## Appendix. The Bloch equation, the second-order effective Hamiltonian and the $\pi^2$ terms of O₂

**Conventions.** The Hamiltonian $H=H_0+V$ acts on a space of finite dimension, such as the span of all determinants in a finite orbital basis. Both $H_0$ and $V$ are Hermitian. The *model space* is the whole eigenspace of $H_0$ for one eigenvalue $E_0$, and its dimension is $d$. With $P$ the orthogonal projector on this space and $Q=1-P$,

$$H_0P=PH_0=E_0P .$$

Let $|m\rangle$ be orthonormal eigenvectors of $H_0$ that span the range of $Q$. Their eigenvalues $E_m^{(0)}$ differ from $E_0$, so the reduced resolvent

$$R=\frac{Q}{E_0-H_0}=\sum_m\frac{|m\rangle\langle m|}{E_0-E_m^{(0)}}$$

exists. It is Hermitian and obeys

$$R(E_0-H_0)=(E_0-H_0)R=Q,\qquad RP=PR=0. \tag{1}$$

An operator that acts within the model space is treated as a $d\times d$ matrix when its eigenvalues, inverse or square root are meant.

### Problem 1. The wave operator

Let $\Psi_1,\dots,\Psi_d$ be orthonormal eigenvectors of $H$ with energies $E_k$, and suppose that their projections $\Phi_k=P\Psi_k$ are linearly independent. Construct an operator $\Omega$ that restores each $\Psi_k$ from its projection. Show that $H_{\rm eff}=PH\Omega$ has the eigenvalues $E_1,\dots,E_d$.

**Solution.** The $d$ independent vectors $\Phi_k$ form a basis of the model space, which need not be orthogonal. A linear operator is therefore fixed by

$$\Omega\Phi_k=\Psi_k,\qquad \Omega Q=0 .$$

This is the *wave operator*. Since $P\Omega\Phi_k=\Phi_k$ for every $k$,

$$P\Omega=P,\qquad \Omega P=\Omega. \tag{2}$$

The first relation is called intermediate normalisation: $\Omega$ leaves the model-space part of a vector unchanged and adds a part in the range of $Q$. From $PH_0\Omega=E_0P\Omega=E_0P$ it follows that

$$H_{\rm eff}=PH\Omega=E_0P+PV\Omega. \tag{3}$$

Acting on a basis vector gives

$$H_{\rm eff}\Phi_k=PH\Psi_k=E_k\Phi_k .$$

The $d\times d$ matrix $H_{\rm eff}$ thus has $d$ eigenvalues of the full Hamiltonian, and its eigenvectors are the projections of the corresponding full eigenvectors.

### Problem 2. The Bloch equation

Find an equation for $\Omega$ that contains none of the unknown energies $E_k$. Show conversely that every solution with $\Omega=\Omega P$ is a wave operator in the sense of Problem 1.

**Solution.** For each $k$,

$$H\Omega\Phi_k=E_k\Psi_k=\Omega H_{\rm eff}\Phi_k .$$

Both $H\Omega$ and $\Omega H_{\rm eff}$ vanish on the range of $Q$, so they are equal as operators:

$$H\Omega=\Omega H_{\rm eff}. \tag{4}$$

Insert $H=H_0+V$ on the left and Eq. (3) on the right, and use $\Omega P=\Omega$. Rearranging gives

$$(E_0-H_0)\Omega=V\Omega-\Omega PV\Omega. \tag{5}$$

By Eq. (1), multiplication from the left with $R$ turns the left side into $Q\Omega$. Adding $P\Omega=P$ yields the **Bloch equation** for a degenerate model space,

$$\boxed{\Omega=P+R\,(V\Omega-\Omega PV\Omega).} \tag{6}$$

The energies have been eliminated, and the equation is quadratic in $\Omega$.

For the converse, let $\Omega=\Omega P$ solve Eq. (6). Multiplication with $P$ gives $P\Omega=P$. Multiplication with $E_0-H_0$ gives the $Q$ projection of Eq. (5). The $P$ projection of Eq. (5) reads $0=PV\Omega-PV\Omega$ and is satisfied as well. Hence Eq. (4) holds, with $H_{\rm eff}$ defined by Eq. (3).

Equation (4) says that $H$ maps the range of $\Omega$ into itself. That range has dimension $d$, because $P\Omega=P$. Being Hermitian, $H$ has $d$ orthonormal eigenvectors $\Psi_k=\Omega\Phi_k$ in it, with $\Phi_k$ in the model space. Then $P\Psi_k=\Phi_k$, and the $\Phi_k$ are independent because their images are. These are the premises of Problem 1. Each solution of Eq. (6) therefore delivers $d$ eigenvalues of $H$, and different solutions belong to different invariant subspaces.

### Problem 3. Expansion in the perturbation

Replace $V$ by $\lambda V$ with real $\lambda$. Show that one solution of the Bloch equation tends to $P$ as $\lambda\to0$. Expand it through second order, and expand $H_{\rm eff}$ through third order.

**Solution.** Write $\Omega=P+X$ with $X=QXP$. Since $RP=0$, Eq. (6) becomes

$$X-\lambda R\,(VP+VX-XVP-XVX)=0 .$$

The left side is a polynomial in $\lambda$ and in the elements of $X$. It vanishes at $\lambda=0$, $X=0$, where its derivative with respect to $X$ is the identity. By the analytic implicit function theorem there is a unique solution near $X=0$ for sufficiently small $|\lambda|$, and it has a convergent power series in $\lambda$. For this solution $H_{\rm eff}\to E_0P$, so its eigenvalues are the $d$ energies that emerge from $E_0$.

Put $\Omega=\sum_n\lambda^n\Omega^{(n)}$ with $\Omega^{(0)}=P$. Equating powers of $\lambda$ in Eq. (6) gives, for $n\ge1$,

$$\Omega^{(n)}=RV\Omega^{(n-1)}-R\sum_{j=1}^{n-1}\Omega^{(j)}PV\Omega^{(n-1-j)} .$$

The term $j=0$ is absent because $RP=0$. The first two orders are

$$\Omega^{(1)}=RVP,\qquad \Omega^{(2)}=RVRVP-R^2VPVP .$$

By Eq. (3) the coefficient of $\lambda^n$ in $H_{\rm eff}$ is $H_{\rm eff}^{(n)}=PV\Omega^{(n-1)}$. The sum through second order is therefore

$$\boxed{H^{[2]}=E_0P+\lambda\,PVP+\lambda^2\,PVRVP,} \tag{7}$$

and the next coefficient is

$$H_{\rm eff}^{(3)}=PVRVRVP-N\,PVP,\qquad N=PVR^2VP. \tag{8}$$

In an orthonormal basis $|i\rangle$ of the model space, and at $\lambda=1$, Eq. (7) reads

$$H^{[2]}_{ij}=E_0\delta_{ij}+V_{ij}+\sum_m\frac{V_{im}V_{mj}}{E_0-E_m^{(0)}} .$$

No denominator vanishes, since the sum runs over states outside the model space. The couplings inside the model space are handled by diagonalising this matrix. Two model states that couple to the same outer state $|m\rangle$ acquire a contribution to their mutual coupling, even if $V_{ij}=0$.

### Problem 4. Hermiticity and the order of the error

Show that $H^{[2]}$ is Hermitian, whereas $H_{\rm eff}$ need not be. Prove that the eigenvalues of $H^{[2]}$ differ from the $d$ energies of Problem 3 by $O(\lambda^3)$.

**Solution.** The operators $P$, $V$ and $R$ are Hermitian, and each product in Eq. (7) reads the same in both directions. Hence $H^{[2]}$ is Hermitian. The same holds for $N$ and for the first term of Eq. (8), so that

$$H_{\rm eff}^{(3)}-H_{\rm eff}^{(3)\dagger}=[PVP,\,N].$$

This commutator can differ from zero. In dimensionless form take $H_0={\rm diag}(0,0,1)$, $E_0=0$ and

$$V=\begin{pmatrix}1&0&1\\0&0&1\\1&1&0\end{pmatrix}.$$

Then $PVP={\rm diag}(1,0)$, all four elements of $N$ equal 1, and the commutator has the off-diagonal elements $1$ and $-1$.

To compare eigenvalues, introduce the positive definite matrix

$$S=\Omega^\dagger\Omega=P+X^\dagger X=P+\lambda^2N+O(\lambda^3).$$

Multiplying Eq. (4) with $\Omega^\dagger$ gives $SH_{\rm eff}=\Omega^\dagger H\Omega$, which is Hermitian. Therefore

$$\tilde H=S^{1/2}H_{\rm eff}S^{-1/2}=S^{-1/2}\,\Omega^\dagger H\Omega\,S^{-1/2}$$

is Hermitian and has the same eigenvalues as $H_{\rm eff}$. The similarity transformation leaves $E_0P$ unchanged, and the rest of $H_{\rm eff}$ starts with $\lambda PVP$. Inserting $S^{\pm1/2}=P\pm\tfrac12\lambda^2N+O(\lambda^3)$ thus adds $\tfrac12\lambda^3[N,PVP]$ as the leading change:

$$\tilde H=H^{[2]}+\lambda^3\left(PVRVRVP-\tfrac12N\,PVP-\tfrac12PVP\,N\right)+O(\lambda^4).$$

By Weyl's inequality, the ordered eigenvalues of two Hermitian matrices differ by at most the spectral norm of their difference. Here that norm is $O(\lambda^3)$. The proof does not require $PVP$ to lift the degeneracy.

### Problem 5. A model of the $\pi$ shell of O₂

Place six electrons in four real orthonormal orbitals $x_A,y_A,x_B,y_B$. These are $p$ orbitals on the atoms $A$ and $B$, perpendicular to the bond and parallel on the two atoms. The $\sigma$ electrons are taken as a closed core that adds a constant. With $(pq|rs)$ the repulsion between the densities $pq$ and $rs$, the model has four assumed parameters:

- a one-electron element $-t$, with $t>0$, between $x_A$ and $x_B$ and between $y_A$ and $y_B$;
- on each atom, $(xx|xx)=(yy|yy)=U$ and $(xy|xy)=K>0$, with $(xx|yy)=U-2K$ as axial symmetry requires;
- a repulsion $(pp|qq)=W$ for any $p$ on $A$ and $q$ on $B$.

All integrals that do not follow from these by permutation symmetry are set to zero. Let $H_0$ be the one-electron part and $V$ the repulsion. Reduce the problem to two particles, and identify the model space.

**Solution.** The eigenfunctions of the one-electron part are

$$p_u=\frac{p_A+p_B}{\sqrt2},\qquad p_g=\frac{p_A-p_B}{\sqrt2},\qquad p=x,y,$$

with energies $-t$ and $+t$. Inversion sends $p_A$ to $-p_B$, so these are the $\pi_u$ and $\pi_g$ orbitals. The lowest configuration is $\pi_u^4\pi_g^2$.

Six electrons in eight spin orbitals are equivalent to two holes in the filled shell. Exchange creation and annihilation operators and restore normal order. The one-electron element changes sign, and the repulsion keeps its form and its integrals. There also appear a constant and a one-hole operator with elements $-f_{pq}$, where

$$f_{pq}=\sum_r\big[2(pq|rr)-(pr|rq)\big]=(3U-5K+4W)\,\delta_{pq}.$$

Here $p,q,r$ run over all four spatial orbitals. For a fixed number of holes this operator is another constant. Drop the constants, so that $V$ is from now on the repulsion of the two holes. A hole has the energy $-t$ in $\pi_g$ and $+t$ in $\pi_u$. Shifting $H_0$ by $2t$ makes $E_0=0$ and gives these levels:

| Holes | Electrons | Determinants | Eigenvalue of $H_0$ | Parity |
|---|---|---|---|---|
| $gg$ | $\pi_u^4\pi_g^2$ | 6 | $0$ | even |
| $gu$ | $\pi_u^3\pi_g^3$ | 16 | $2t$ | odd |
| $uu$ | $\pi_u^2\pi_g^4$ | 6 | $4t$ | even |

The first row is the model space, with $d=6$. Since $V$ conserves parity, it couples this space to the third row and not to the second. On the third row $R=-1/(4t)$.

### Problem 6. First order: the three terms

Find the matrix of $V$ in the even states. Diagonalise $PVP$ and assign term symbols.

**Solution.** The operators $H_0$, $V$, $P$ and $R$ commute with the total spin, and each multiplet of two holes has a component with $M_S=0$. It suffices to treat these components. Write $|pq\rangle$ for the determinant with a spin-up hole in $p$ and a spin-down hole in $q$. Then $\langle pr|V|qs\rangle=(pq|rs)$. Combinations that are symmetric under exchange of the two orbitals are singlets, and antisymmetric ones are triplets.

For two holes on the same atom, in the order $xx,yy,xy,yx$, the repulsion is

$$\mathbf M=\begin{pmatrix}U&K&0&0\\K&U&0&0\\0&0&U-2K&K\\0&0&K&U-2K\end{pmatrix}.$$

For holes on different atoms it is $W$ times the unit matrix. No integral moves a hole from one atom to the other.

Each determinant factorises into an atom label and a direction label such as $xy$. Define the atom factors $I=(AA+BB)/\sqrt2$ and $C=(AB+BA)/\sqrt2$, on which $V$ acts as $\mathbf M$ and as $W$. Then

$$gg=\frac{I-C}{\sqrt2},\qquad uu=\frac{I+C}{\sqrt2},$$

and in the basis $(gg,uu)$

$$H_0=\begin{pmatrix}0&0\\0&4t\end{pmatrix},\qquad V=\begin{pmatrix}\mathbf a&\mathbf b\\\mathbf b&\mathbf a\end{pmatrix},\qquad \mathbf a=\frac{\mathbf M+W}{2},\quad \mathbf b=\frac{\mathbf M-W}{2}. \tag{9}$$

Thus $PVP=\mathbf a$, and its eigenvectors are those of $\mathbf M$. The filled shell is a totally symmetric singlet, so each state has the term symbol of its two holes. With $x\propto\cos\varphi$ and $y\propto\sin\varphi$, where $\varphi$ is the angle about the bond, the eigenvectors and the eigenvalues $U_\Gamma$ of $\mathbf M$ are:

| Term $\Gamma$ | Eigenvector, unnormalised | Angular factor | $U_\Gamma$ |
|---|---|---|---|
| ${}^3\Sigma_g^-$ | $xy-yx$ | $\sin(\varphi_2-\varphi_1)$ | $U-3K$ |
| ${}^1\Delta_g$ | $xx-yy$ | $\cos(\varphi_1+\varphi_2)$ | $U-K$ |
| ${}^1\Delta_g$ | $xy+yx$ | $\sin(\varphi_1+\varphi_2)$ | $U-K$ |
| ${}^1\Sigma_g^+$ | $xx+yy$ | $\cos(\varphi_1-\varphi_2)$ | $U+K$ |

The first and last functions are unchanged by a rotation about the bond, which makes them $\Sigma$ states. Under the reflection $\varphi\to-\varphi$ the first is odd and the last is even. The middle pair rotates through twice the rotation angle and forms a $\Delta$ term. With the three spin components of the triplet, these terms account for all six states of the model space.

The eigenvalues of $\mathbf a$ and $\mathbf b$ are

$$a_\Gamma=\tfrac12(U_\Gamma+W),\qquad b_\Gamma=\tfrac12(U_\Gamma-W).$$

The first-order energies $a_\Gamma$ rise in the order ${}^3\Sigma_g^-$, ${}^1\Delta_g$, ${}^1\Sigma_g^+$, with two equal intervals $K$.

### Problem 7. Second order: unequal intervals

Construct $H^{[2]}$ at $\lambda=1$ in the determinant basis, and find the two intervals.

**Solution.** Equation (9) and $R=-1/(4t)$ give $PVRVP=-\mathbf b^2/(4t)$. This term describes the double excitation $\pi_u^2\to\pi_g^2$ and its return. With $D=U-W$,

$$H^{[2]}=\mathbf a-\frac{\mathbf b^2}{4t}=\begin{pmatrix}h_1&k_1&0&0\\k_1&h_1&0&0\\0&0&h_2&k_2\\0&0&k_2&h_2\end{pmatrix},$$

where

$$h_1=\frac{U+W}{2}-\frac{D^2+K^2}{16t},\qquad k_1=\frac K2-\frac{DK}{8t},$$

$$h_2=\frac{U-2K+W}{2}-\frac{(D-2K)^2+K^2}{16t},\qquad k_2=\frac K2-\frac{(D-2K)K}{8t}.$$

The eigenvectors are those of Problem 6. The triplet lies at $h_2-k_2$ and the ${}^1\Sigma_g^+$ state at $h_1+k_1$. The two components of ${}^1\Delta_g$ lie at $h_1-k_1$ and $h_2+k_2$, and substitution shows that these are equal. All four eigenvalues have the form

$$E^{[2]}_\Gamma=a_\Gamma-\frac{b_\Gamma^2}{4t}. \tag{10}$$

The lower interval is twice $k_2$ and the upper one is twice $k_1$:

$$E^{[2]}({}^1\Delta_g)-E^{[2]}({}^3\Sigma_g^-)=K\left(1-\frac{D-2K}{4t}\right),$$

$$E^{[2]}({}^1\Sigma_g^+)-E^{[2]}({}^1\Delta_g)=K\left(1-\frac{D}{4t}\right).$$

When $D-2K$ is positive, both are reduced from their first-order value $K$. The upper interval is smaller than the lower one by $K^2/(2t)$, whatever the value of $D$. Since $\mathbf a$ has equal intervals for any $U$, $K$ and $W$, no readjustment of these parameters in the first-order matrix reproduces $H^{[2]}$.

### Problem 8. Summation to all orders and numerical values

Solve the Bloch equation of the model in closed form. Find the radius of convergence of the series and bound the error of Eq. (10). Evaluate the results for the assumed values $t$ = 3 eV, $U$ = 15 eV, $K$ = 1 eV and $W$ = 10 eV.

**Solution.** An eigenvector of $\mathbf M$ combined with $gg$ or $uu$ gives two normalised states, $|\Gamma g\rangle$ and $|\Gamma u\rangle$. By Eq. (9), $H$ maps their span into itself. Put

$$\Omega|\Gamma g\rangle=|\Gamma g\rangle+\omega|\Gamma u\rangle ,$$

and drop the index on $a$ and $b$. Equation (3) gives $E_\Gamma=\lambda(a+b\omega)$, and Eq. (6) becomes

$$\omega=-\frac{\lambda}{4t}\big[b+a\omega-\omega(a+b\omega)\big]=-\frac{\lambda b}{4t}\,(1-\omega^2).$$

The root that vanishes with $\lambda$, and its energy, are

$$\omega=-\frac{\lambda b}{2t+\sqrt{4t^2+\lambda^2b^2}},\qquad E_\Gamma=\lambda a+2t-\sqrt{4t^2+\lambda^2b^2}. \tag{11}$$

The model space carries the weight $1/(1+\omega^2)$ in the normalised eigenvector. For $\lambda b\ne0$ the quadratic has a second root, with the opposite sign of the square root. It gives the level that emerges from $4t$, an instance of the further solutions allowed by Problem 2.

Expansion of Eq. (11) gives

$$E_\Gamma=\lambda a-\frac{\lambda^2b^2}{4t}+\frac{\lambda^4b^4}{64t^3}+O(\lambda^6),$$

which confirms Eq. (10). The third order vanishes because both products in Eq. (8) equal $ab^2/(16t^2)$. The square root has branch points at the imaginary values of $\lambda$ where $4t^2+\lambda^2b^2$ vanishes, so the radius of convergence is $2t/|b|$. The series converges at $\lambda=1$ for all three terms if $|U_\Gamma-W|<4t$ for each.

Now set $\lambda=1$ and $\eta=\sqrt{4t^2+b^2}-2t$, so that $E_\Gamma=a-\eta$. The identity $\eta(\eta+4t)=b^2$ implies $0\le\eta\le b^2/(4t)$, and hence

$$0\le E_\Gamma-E^{[2]}_\Gamma=\frac{b^2}{4t}-\eta=\frac{\eta^2}{4t}\le\frac{b^4}{64t^3}. \tag{12}$$

The dependence of the energy on $U_\Gamma$ follows from Eq. (11):

$$\frac{\partial E_\Gamma}{\partial U_\Gamma}=\frac12\left(1-\frac{b}{\sqrt{4t^2+b^2}}\right)>0,\qquad \frac{\partial^2E_\Gamma}{\partial U_\Gamma^2}=-\frac{t^2}{(4t^2+b^2)^{3/2}}<0 .$$

The three values of $U_\Gamma$ are equally spaced. An increasing, concave function of them keeps the order ${}^3\Sigma_g^-<{}^1\Delta_g<{}^1\Sigma_g^+$ and makes the upper interval the smaller one. In this model both statements therefore hold for every $t>0$ and $K>0$.

For the assumed parameters the smallest radius of convergence is 2.00, that of ${}^1\Sigma_g^+$, so the series converges at $\lambda=1$. The energies of the model, in eV and measured from $E_0$, are:

| Term | First order | Eq. (10) | Eq. (11) | Error of Eq. (10) | Bound (12) |
|---|---|---|---|---|---|
| ${}^3\Sigma_g^-$ | 11.0000 | 10.9167 | 10.9172 | 5.71 × 10⁻⁴ | 5.79 × 10⁻⁴ |
| ${}^1\Delta_g$ | 12.0000 | 11.6667 | 11.6754 | 0.00878 | 0.00926 |
| ${}^1\Sigma_g^+$ | 13.0000 | 12.2500 | 12.2918 | 0.0418 | 0.0469 |

In the same order, the weights of the configuration $\pi_u^4\pi_g^2$ are 0.993, 0.974 and 0.947. The ${}^1\Sigma_g^+$ state has the largest coupling $b_\Gamma$, so it takes up the most $\pi_u^2\pi_g^4$ character and is lowered the most. The intervals, in eV, are:

| Interval | First order | Second order | All orders |
|---|---|---|---|
| ${}^1\Delta_g-{}^3\Sigma_g^-$ | 1.000 | 0.750 | 0.758 |
| ${}^1\Sigma_g^+-{}^1\Delta_g$ | 1.000 | 0.583 | 0.616 |

For each interval of this model, the second-order effective Hamiltonian leaves less than a tenth of the first-order error. The ratio of the ${}^1\Sigma_g^+$ and ${}^1\Delta_g$ excitation energies above the ${}^3\Sigma_g^-$ state is 2.00 at first order, 1.78 at second order and 1.81 from the closed solution of the Bloch equation.

How far can second order be trusted when $t$ is lowered? The plot shows both intervals against $t$ at fixed $U$ = 15 eV, $K$ = 1 eV and $W$ = 10 eV: the results of Eqs. (10) and (11) merge at large $t$ and approach the first-order value $K$, but second order underestimates the intervals more and more as $t$ falls. Below $t$ = 1.50 eV the series for ${}^1\Sigma_g^+$ diverges at $\lambda=1$, and below $t=D/4$ = 1.25 eV second order even puts this term under ${}^1\Delta_g$, whereas both intervals of the closed solution stay positive.

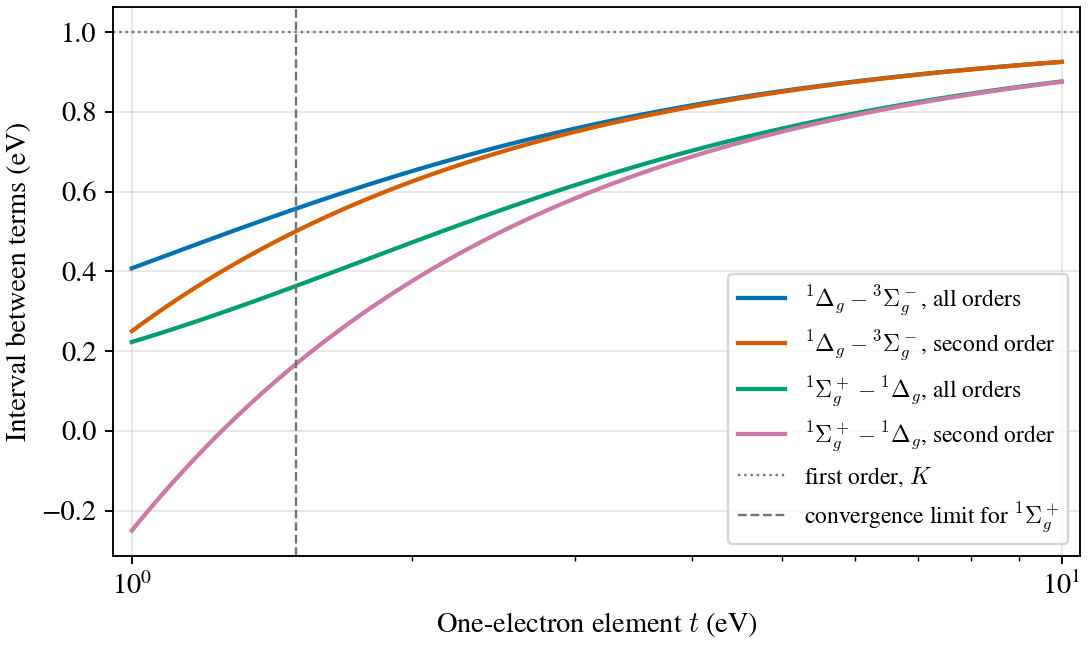

